# The g factor of a bound electron from the mass derivative of its energy

**Conventions for all problems.** The units are $\hbar=c=1$. The electron has mass $m$ and charge $-e$ with $e>0$, and $\alpha$ is the fine-structure constant. The Hamiltonian is

$$H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V(r),$$

with the Dirac matrices in the standard representation and a static central potential energy $V$. The source of $V$ is fixed at the origin and has no magnetic moment. The electron is given no anomalous magnetic moment.

A bound state with angular momentum $j$ and projection $M$ is written

$$\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa M}\\ iF(r)\,\Omega_{-\kappa M}\end{pmatrix},\qquad \int_0^\infty (G^2+F^2)\,dr=1 .$$

The functions $G$ and $F$ are real, and $r(G^2+F^2)$ vanishes at the origin and at infinity. The quantum number is $\kappa=\mp(j+\tfrac12)$ for $j=l\pm\tfrac12$, so that $j(j+1)=\kappa^2-\tfrac14$ and s states have $\kappa=-1$. The normalised spherical spinors obey

$$\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa M}=-\Omega_{-\kappa M},\qquad \boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa M}=-(\kappa+1)\,\Omega_{\kappa M}.$$

With the energy $E$ including the rest mass, the radial equations are

$$G'+\frac{\kappa}{r}G=(E-V+m)F,\qquad F'-\frac{\kappa}{r}F=-(E-V-m)G. \tag{1}$$

The g factor is defined by the first-order shift in a uniform magnetic field $B$ along $z$: $\Delta E=g\mu_BBM$, with $\mu_B=e/2m$.

## Problem 1. The g factor as a radial integral

The field is weak enough that $\Delta E$ is small compared with the distance to every other level of the same parity and the same $M$. Express $g$ through $G$ and $F$.

**Solution.** The vector potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$ adds the term

$$H'=e\,\boldsymbol\alpha\cdot\mathbf A=\frac{eB}{2}(\mathbf r\times\boldsymbol\alpha)_z .$$

This operator conserves parity and $J_z$, so under the stated condition the shift is its expectation value. The matrices $\boldsymbol\alpha$ connect the upper component with the lower one, which gives

$$\Delta E=\frac{eB}{2}\Big[i\langle\Omega_{\kappa M}|(\hat{\mathbf r}\times\boldsymbol\sigma)_z|\Omega_{-\kappa M}\rangle+\text{c.c.}\Big]\int_0^\infty rGF\,dr .$$

Insert $\Omega_{-\kappa M}=-\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa M}$ and use the product rule of the Pauli matrices:

$$(\hat{\mathbf r}\times\boldsymbol\sigma)(\boldsymbol\sigma\cdot\hat{\mathbf r})=i\mathbf T,\qquad \mathbf T=\hat{\mathbf r}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})-\boldsymbol\sigma .$$

The square bracket becomes $2\langle T_z\rangle$, taken in the state $\Omega_{\kappa M}$. Since $\mathbf T$ is a vector operator, the projection theorem gives $\langle T_z\rangle=M\langle\mathbf J\cdot\mathbf T\rangle/[j(j+1)]$.

With $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ and $\mathbf L\cdot\hat{\mathbf r}=0$, the two parts of $\mathbf J\cdot\mathbf T$ are

$$(\mathbf J\cdot\hat{\mathbf r})(\boldsymbol\sigma\cdot\hat{\mathbf r})=\tfrac12,\qquad \langle\mathbf J\cdot\boldsymbol\sigma\rangle=-(\kappa+1)+\tfrac32=\tfrac12-\kappa .$$

Hence $\langle\mathbf J\cdot\mathbf T\rangle=\kappa$. Comparison with $\Delta E=g\mu_BBM$ yields

$$\boxed{g=\frac{2m\kappa}{j(j+1)}\int_0^\infty rGF\,dr} \tag{2}$$

For s states the prefactor is $-8m/3$.

## Problem 2. Eliminating the potential

(a) Use (1) to express the integral in (2) through $\langle\beta\rangle$.

(b) Find $g$ in the limit of a vanishing lower component, and show that a bound s state has $g<2$.

**Solution.** (a) Multiply the first equation of (1) by $G$ and the second by $F$, and add them. The terms containing $E-V$ cancel:

$$\frac12\frac{d}{dr}(G^2+F^2)=2mGF-\frac{\kappa}{r}(G^2-F^2).$$

Multiply by $r$ and integrate from zero to infinity. On the left, integration by parts gives $-\tfrac12$, because the boundary terms vanish and the state is normalised. On the right, $\int_0^\infty(G^2-F^2)\,dr=\langle\beta\rangle$. Therefore

$$2m\int_0^\infty rGF\,dr=\kappa\langle\beta\rangle-\frac12 ,$$

and (2) becomes

$$\boxed{g=\frac{\kappa\,\big(2\kappa\langle\beta\rangle-1\big)}{2j(j+1)}} \tag{3}$$

The potential has dropped out without any assumption about its shape or strength.

(b) Normalisation gives $\langle\beta\rangle=1-2\int_0^\infty F^2dr$. For $F\to0$, equation (3) tends to

$$g=\frac{\kappa(\kappa-\frac12)}{\kappa^2-\frac14}=\frac{2\kappa}{2\kappa+1}.$$

These are the Landé factors: $2$ for $s_{1/2}$, $2/3$ for $p_{1/2}$ and $4/3$ for $p_{3/2}$. For an s state, (3) reads

$$g=2-\frac83\int_0^\infty F^2\,dr .$$

If $F$ vanished everywhere, the first equation of (1) would give $G\propto r$, which cannot be normalised. The integral is therefore positive, and $g<2$.

## Problem 3. The mass-derivative relation

Treat $m$ as a parameter of $H$ while the function $V(r)$ is held fixed. Assume that the bound state and its energy are differentiable in $m$. Express $g$ through $E(m)$.

**Solution.** Differentiate $E=\langle\psi|H|\psi\rangle$ and use $H\psi=E\psi$:

$$\frac{\partial E}{\partial m}=\Big\langle\frac{\partial H}{\partial m}\Big\rangle+E\,\frac{\partial}{\partial m}\langle\psi|\psi\rangle=\langle\beta\rangle .$$

The term with the norm vanishes because the norm equals one for every $m$. This is the Hellmann–Feynman theorem, and the step $\partial H/\partial m=\beta$ is where the fixed potential enters. Equation (3) turns into

$$g=\frac{\kappa}{2j(j+1)}\left(2\kappa\frac{\partial E}{\partial m}-1\right). \tag{4}$$

For s states, $\kappa=-1$ and $j(j+1)=3/4$, so

$$\boxed{g=\frac23\left(1+2\,\frac{\partial E}{\partial m}\right)} \tag{5}$$

The field-free energy, known as a function of the mass, thus determines the linear Zeeman shift. Every length and every mass that appears inside $V$ is a constant in this differentiation.

## Problem 4. Two potentials

(a) Find $g(1s)$ and $g(2s)$ for a point nucleus, $V=-Z\alpha/r$ with $Z\alpha<1$. The Dirac energies are

$$E_{1s}=m\gamma,\qquad E_{2s}=\frac{mN}{2},\qquad \gamma=\sqrt{1-(Z\alpha)^2},\qquad N=\sqrt{2(1+\gamma)} .$$

Check the 1s result against (2), using $G\propto r^\gamma e^{-Z\alpha mr}$ and $F=-Z\alpha\,G/(1+\gamma)$.

(b) Compare (5) with (2) for a spherical well with $V=-V_0$ for $r<a$ and $V=0$ outside. Take $V_0=m_0$ and $a=2/m_0$, where $m_0$ is a fixed reference mass, and evaluate at $m=m_0$.

**Solution.** (a) Both energies are proportional to $m$, so $\partial E/\partial m=E/m$. Equation (5) gives

$$g_{\rm pt}(1s)=\frac23(1+2\gamma),\qquad g_{\rm pt}(2s)=\frac23(1+N). \tag{6}$$

For $n=1$ and $n=2$ these expand as $g_{\rm pt}(ns)=2-2(Z\alpha)^2/(3n^2)+O\big((Z\alpha)^4\big)$.

For the check, the ratio $F/G$ and the identity $(Z\alpha)^2=1-\gamma^2$ give $GF=-\tfrac12Z\alpha\,(G^2+F^2)$. The density $G^2+F^2\propto r^{2\gamma}e^{-2Z\alpha mr}$ has the mean radius $(2\gamma+1)/(2Z\alpha m)$. Hence

$$\int_0^\infty rGF\,dr=-\frac{2\gamma+1}{4m},$$

and multiplication by $-8m/3$ reproduces (6).

(b) Put $k^2=(E+V_0)^2-m^2$ and $q^2=m^2-E^2$. Up to normalisation, the s solution of (1) is $G=\sin kr$ inside and $G=\sin(ka)\,e^{-q(r-a)}$ outside, with $F=(G'-G/r)/(E-V+m)$. Continuity of $F$ at $r=a$ requires

$$\Phi(E,m)=\frac{k\cot ka-1/a}{E+V_0+m}+\frac{q+1/a}{E+m}=0 .$$

At $m=m_0$ this has a root at $E/m_0=$ 0.5957. Implicit differentiation at fixed $V_0$ and $a$ gives

$$\frac{\partial E}{\partial m}=-\frac{\partial\Phi/\partial m}{\partial\Phi/\partial E},$$

whose value is 0.6631. Equation (5) then yields $g=$ 1.55078. Numerical integration of (2) with the normalised functions yields 1.55078.

Here $\partial E/\partial m$ differs from $E/m$. The well contains a fixed length and a fixed energy, and its eigenvalue is not proportional to $m$.

## Problem 5. The finite size of the nucleus

(a) A change $\delta V(r)$, independent of $m$, is added to the Coulomb potential. Find the change of $g(ns)$ to first order in $\delta V$ and to lowest order in $Z\alpha$. The range of $\delta V$ is small compared with the Bohr radius $1/(Z\alpha m)$.

(b) Apply the result to a spherical nucleus with charge density $Ze\rho(r)$. The function $\rho$ is normalised to one, vanishes beyond a finite radius, and has the mean square radius $R^2=\int r^2\rho\,d^3r$.

**Solution.** (a) Equation (5) holds for both potentials and is linear in $E$. Subtraction gives

$$\delta g=\frac43\,\frac{\partial\,\delta E}{\partial m}. \tag{7}$$

To lowest order in $Z\alpha$ the state is described by the Schrödinger function. Over the short range of $\delta V$ its density is replaced by the value at the origin, $|\psi_{ns}(0)|^2=(Z\alpha m)^3/(\pi n^3)$. Thus

$$\delta E=\frac{(Z\alpha m)^3}{\pi n^3}\,W,\qquad W=\int\delta V\,d^3r .$$

The integral $W$ does not contain $m$, so $\delta E\propto m^3$ and

$$\delta g=\frac{4\,\delta E}{m}=\frac{4(Z\alpha)^3m^2}{\pi n^3}\,W. \tag{8}$$

(b) The difference between the extended and the point potential obeys Poisson's equation,

$$\nabla^2\delta V=4\pi Z\alpha\,\big[\rho(r)-\delta^3(\mathbf r)\big],$$

and it vanishes outside the nucleus by Gauss's law. Multiply by $r^2$ and integrate over space. Two integrations by parts, with $\nabla^2r^2=6$, turn the left side into $6W$. The right side is $4\pi Z\alpha R^2$. Therefore

$$W=\frac{2\pi}{3}Z\alpha R^2,\qquad \delta E=\frac{2}{3n^3}(Z\alpha)^4m^3R^2 ,$$

and (8) gives

$$\boxed{\delta g_{\rm size}=\frac{8}{3n^3}(Z\alpha)^4(mR)^2} \tag{9}$$

The shift is positive. At this order, charge distributions with the same root-mean-square radius $R$ give the same shift.

## Problem 6. The electric Uehling correction

Vacuum polarisation by an electron–positron loop adds to the potential of a point nucleus the Uehling term

$$\delta V_U=-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\int_1^\infty dt\,e^{-2m_ert}\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2},$$

where $m_e$ is the mass of the particle in the loop. The electric Uehling correction is the change of $g$ caused by this term with the magnetic coupling $H'$ unchanged.

(a) Find it for an $ns$ electron with $Z\alpha\ll1$.

(b) Compare it with (9).

**Solution.** (a) The loop mass belongs to the potential. It must therefore be kept distinct from $m$ until the derivative has been taken. The range of $\delta V_U$ is of order $1/m_e$, which is small compared with $1/(Z\alpha m)$ for $m=m_e$ and $Z\alpha\ll1$. Equation (8) applies.

The space integral is $\int d^3r\,e^{-2m_ert}/r=\pi/(m_et)^2$. The remaining integral follows from the substitution $v=\sqrt{1-1/t^2}$, for which $dt/t^3=v\,dv$:

$$\int_1^\infty\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^4}\,dt=\frac12\int_0^1v^2(3-v^2)\,dv=\frac25 .$$

Hence

$$W=-\frac{4\alpha\,(Z\alpha)}{15\,m_e^2},\qquad \delta E=-\frac{4}{15n^3}\,\frac{\alpha}{\pi}\,(Z\alpha)^4\,\frac{m^3}{m_e^2}.$$

Differentiating with respect to $m$ according to (7), and then setting $m=m_e$, gives

$$\boxed{\delta g_U=-\frac{16}{15n^3}\,\frac{\alpha}{\pi}\,(Z\alpha)^4} \tag{10}$$

Setting $m=m_e$ before differentiating would make $\delta E$ linear in the mass and give one third of (10). That procedure varies the potential together with the mass and violates the premise of (5).

(b) The ratio of the two corrections is

$$\frac{\delta g_{\rm size}}{\delta g_U}=-\frac{5\pi}{2\alpha}(m_eR)^2 ,$$

which contains neither $n$ nor $Z$ at fixed $R$. The reduced Compton wavelength is $1/m_e=$ 386.16 fm. The two corrections cancel at $R_0=\sqrt{2\alpha/5\pi}\,/m_e=$ 11.8 fm, and for $R<R_0$ the Uehling term has the larger magnitude.

## Problem 7. A weighted difference without the size term

Define $g_\Xi=g(2s)-\Xi\,g(1s)$.

(a) Find the weight $\Xi$ that removes (9). What happens to (10) and to the binding term of (6)?

(b) Find $\Xi$ to first order in $\delta V$ with Dirac wave functions. The nucleus lies within a radius $b$ with $2Z\alpha mb\ll1$, so keep the leading power of $r$ in the density. The 2s solution of (1) for the point nucleus is

$$G=C\sqrt{2+N}\;x^\gamma e^{-x/2}(N-y),\qquad F=-C\sqrt{2-N}\;x^\gamma e^{-x/2}(N+2-y),$$

with $x=2Z\alpha mr/N$, $y=x/(N-1)$ and a normalisation constant $C$.

(c) Under the premises of (b), find the 1s size shift for a uniformly charged sphere of radius $b$.

**Solution.** (a) Equation (9) is proportional to $1/n^3$, so the weight is $\Xi=1/8$, whatever the value of $R$. By (8), the same weight removes the lowest-order shift of any short-range potential, including (10). The binding term is proportional to $1/n^2$ and survives:

$$g_{\rm pt}(2s)-\frac18\,g_{\rm pt}(1s)=\frac74-\frac{(Z\alpha)^2}{12}+O\big((Z\alpha)^4\big).$$

(b) Near the origin both densities have the form $G^2+F^2\simeq D_nr^{2\gamma}$, so

$$\delta E_{ns}=D_n\int_0^b r^{2\gamma}\,\delta V\,dr .$$

Normalising the 1s density of Problem 4 gives

$$D_1=\frac{(2Z\alpha m)^{2\gamma+1}}{\Gamma(2\gamma+1)} .$$

The 2s density is

$$G^2+F^2=4C^2x^{2\gamma}e^{-x}\big[(N+2)(1-y)+y^2\big].$$

With the weight $x^{2\gamma}e^{-x}$ and the identity $2\gamma+1=N^2-1$, the mean of $y$ is $N+1$ and the mean of $y^2$ is $N^2(N+1)/(N-1)$. The square bracket therefore has the mean $2N/(N-1)$, while its value at the origin is $N+2$. It follows that

$$D_2=\frac{(2Z\alpha m/N)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,\frac{(N+2)(N-1)}{2N}.$$

Both coefficients are proportional to $m^{2\gamma+1}$, and the integral over $\delta V$ does not contain $m$. Equation (7) gives, for both states,

$$\delta g_{\rm size}(ns)=\frac43\,(2\gamma+1)\,\frac{\delta E_{ns}}{m}. \tag{11}$$

The integral over $\delta V$ cancels in the ratio of the two shifts, and the required weight is $D_2/D_1$:

$$\boxed{\Xi=\frac{(N+2)(N-1)}{2N^{2\gamma+2}}} \tag{12}$$

This weight depends on $Z\alpha$ but not on the radius or the shape of the charge distribution. Inserting $\gamma\simeq1-(Z\alpha)^2/2$ and $N\simeq2-(Z\alpha)^2/4$ gives

$$\Xi=\frac18\left[1+\left(\ln2+\frac3{16}\right)(Z\alpha)^2+O\big((Z\alpha)^4\big)\right],$$

so $\Xi\to1/8$ for $Z\alpha\to0$, in agreement with (a).

As $Z$ increases, the weight (12) rises steadily above the value $1/8$ found with Schrödinger densities. The plot compares it with the expansion through $(Z\alpha)^2$, which follows it closely at small $Z$ and falls below it at large $Z$. At the marked value $Z=$ 20, used in Problem 8, the weight already exceeds $1/8$ by 1.9 %.

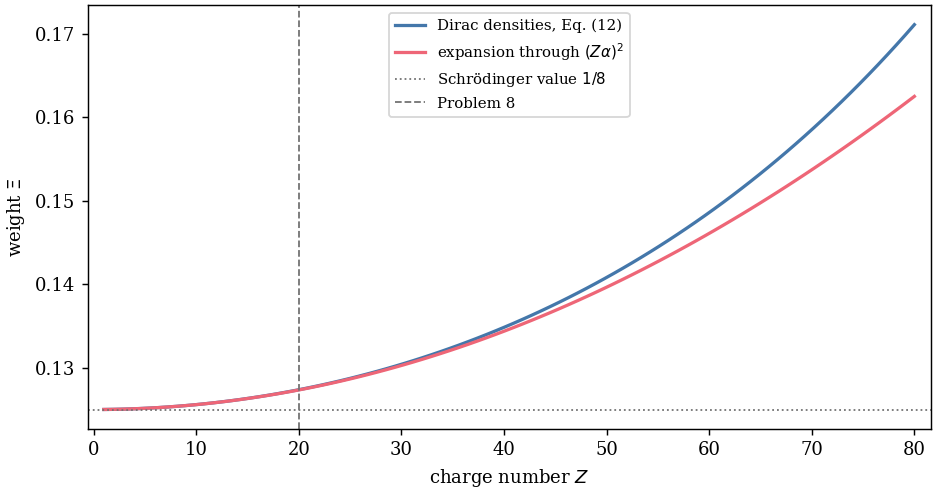

(c) The uniform sphere has $R^2=3b^2/5$ and, for $r<b$,

$$\delta V=\frac{Z\alpha}{r}-\frac{Z\alpha}{2b}\left(3-\frac{r^2}{b^2}\right).$$

Integration term by term gives

$$\int_0^br^{2\gamma}\,\delta V\,dr=\frac{3Z\alpha\,b^{2\gamma}}{2\gamma(2\gamma+1)(2\gamma+3)} .$$

With $D_1$ and (11), the shift is

$$\delta g_{\rm size}(1s)=\frac{4(Z\alpha)^2\,(2Z\alpha mb)^{2\gamma}}{\gamma\,(2\gamma+3)\,\Gamma(2\gamma+1)}. \tag{13}$$

Setting $\gamma=1$ and $b^2=5R^2/3$ recovers (9) for $n=1$.

## Problem 8. Hydrogen-like ⁴⁰Ca and ⁴⁸Ca

Consider the ions $^{40}\mathrm{Ca}^{19+}$ and $^{48}\mathrm{Ca}^{19+}$, with $Z=$ 20 and the single electron in the 1s or the 2s state. Model both nuclei as fixed, uniformly charged spheres without magnetic moment. Take an assumed root-mean-square radius $R_{40}=$ 3.5 fm and an assumed difference $R_{48}-R_{40}=$ 0.01 fm. All results that depend on these radii belong to the model.

(a) Tabulate the point-nucleus g factors, the electric Uehling corrections and the size corrections.

(b) Find the isotope differences $\Delta g=g(^{48}\mathrm{Ca})-g(^{40}\mathrm{Ca})$ of the model and the sensitivity of $g(1s)$ to the radius.

(c) Find the isotope difference of $g_\Xi$ for the weight $1/8$ and for the weight (12).

**Solution.** (a) The parameters are $Z\alpha=$ 0.14595, $\gamma=$ 0.989292 and $N=$ 1.99464. Equation (12) gives $\Xi=$ 0.12737. For the lighter nucleus, $mR_{40}=$ 0.009064 and $2Z\alpha mb=$ 0.00342, so the short-range premise of Problem 7 is met.

| Quantity | Equations | 1s | 2s |
|---|---|---|---|
| $g_{\rm pt}$, both isotopes | (6) | 1.985723204 | 1.996426011 |
| $\delta g_U$, both isotopes | (10) | −1.12 × 10⁻⁶ | −1.41 × 10⁻⁷ |
| $\delta g_{\rm size}$, ⁴⁰Ca, Schrödinger density | (9) | 9.939 × 10⁻⁸ | 1.242 × 10⁻⁸ |
| $\delta g_{\rm size}$, ⁴⁸Ca, Schrödinger density | (9) | 9.996 × 10⁻⁸ | 1.250 × 10⁻⁸ |
| $\delta g_{\rm size}$, ⁴⁰Ca, Dirac density | (13), (12) | 1.162 × 10⁻⁷ | 1.480 × 10⁻⁸ |
| $\delta g_{\rm size}$, ⁴⁸Ca, Dirac density | (13), (12) | 1.169 × 10⁻⁷ | 1.489 × 10⁻⁸ |

Both model radii lie below $R_0$, so the sum of (9) and (10) is negative. For ⁴⁰Ca the ratio of (9) to (10) is −0.0884.

The ratio of (13) to (9) for the 1s state is

$$\frac{10\,(2Z\alpha mb)^{2\gamma-2}}{\gamma\,(2\gamma+3)\,\Gamma(2\gamma+1)} .$$

For ⁴⁰Ca it equals 1.17, of which the power $(2Z\alpha mb)^{2\gamma-2}$ supplies a factor 1.13.

(b) Equations (6) and (10) contain the nuclear charge but not the radius, so they cancel between the isotopes. For fixed nuclei, the isotope difference is then the difference of the size terms. Equation (9) gives

$$\Delta g(ns)=\frac{8}{3n^3}(Z\alpha)^4m^2\,\big(R_{48}^2-R_{40}^2\big),$$

which is 5.69 × 10⁻¹⁰ for 1s and 7.11 × 10⁻¹¹ for 2s. With the Dirac densities, (13) and (12) give 6.58 × 10⁻¹⁰ for 1s and 8.38 × 10⁻¹¹ for 2s.

Since (13) is proportional to $R^{2\gamma}$, the sensitivity to the radius is

$$\frac{\partial g(1s)}{\partial R}=\frac{2\gamma\,\delta g_{\rm size}(1s)}{R},$$

which equals 6.57 × 10⁻⁸ per fm at $R_{40}$. The size contribution to the isotope difference has the sign of $R_{48}-R_{40}$ and vanishes for equal radii.

(c) With the shifts (9), the weight $1/8$ gives zero. Applied to the shifts from the Dirac densities, the same weight leaves

$$\Delta g(2s)-\tfrac18\,\Delta g(1s)=\left(\Xi-\tfrac18\right)\Delta g(1s),$$

which is 1.6 × 10⁻¹², or 1.9 % of the 2s isotope difference. With the weight (12), the size term cancels in each ion separately:

$$\Delta g(2s)-\Xi\,\Delta g(1s)=0 .$$

For fixed nuclei, to first order in $\delta V$ and to the leading power of $2Z\alpha mb$, the combination $g(2s)-\Xi\,g(1s)$ with $\Xi=$ 0.12737 therefore has the same value in ⁴⁰Ca and ⁴⁸Ca, independently of the two assumed radii.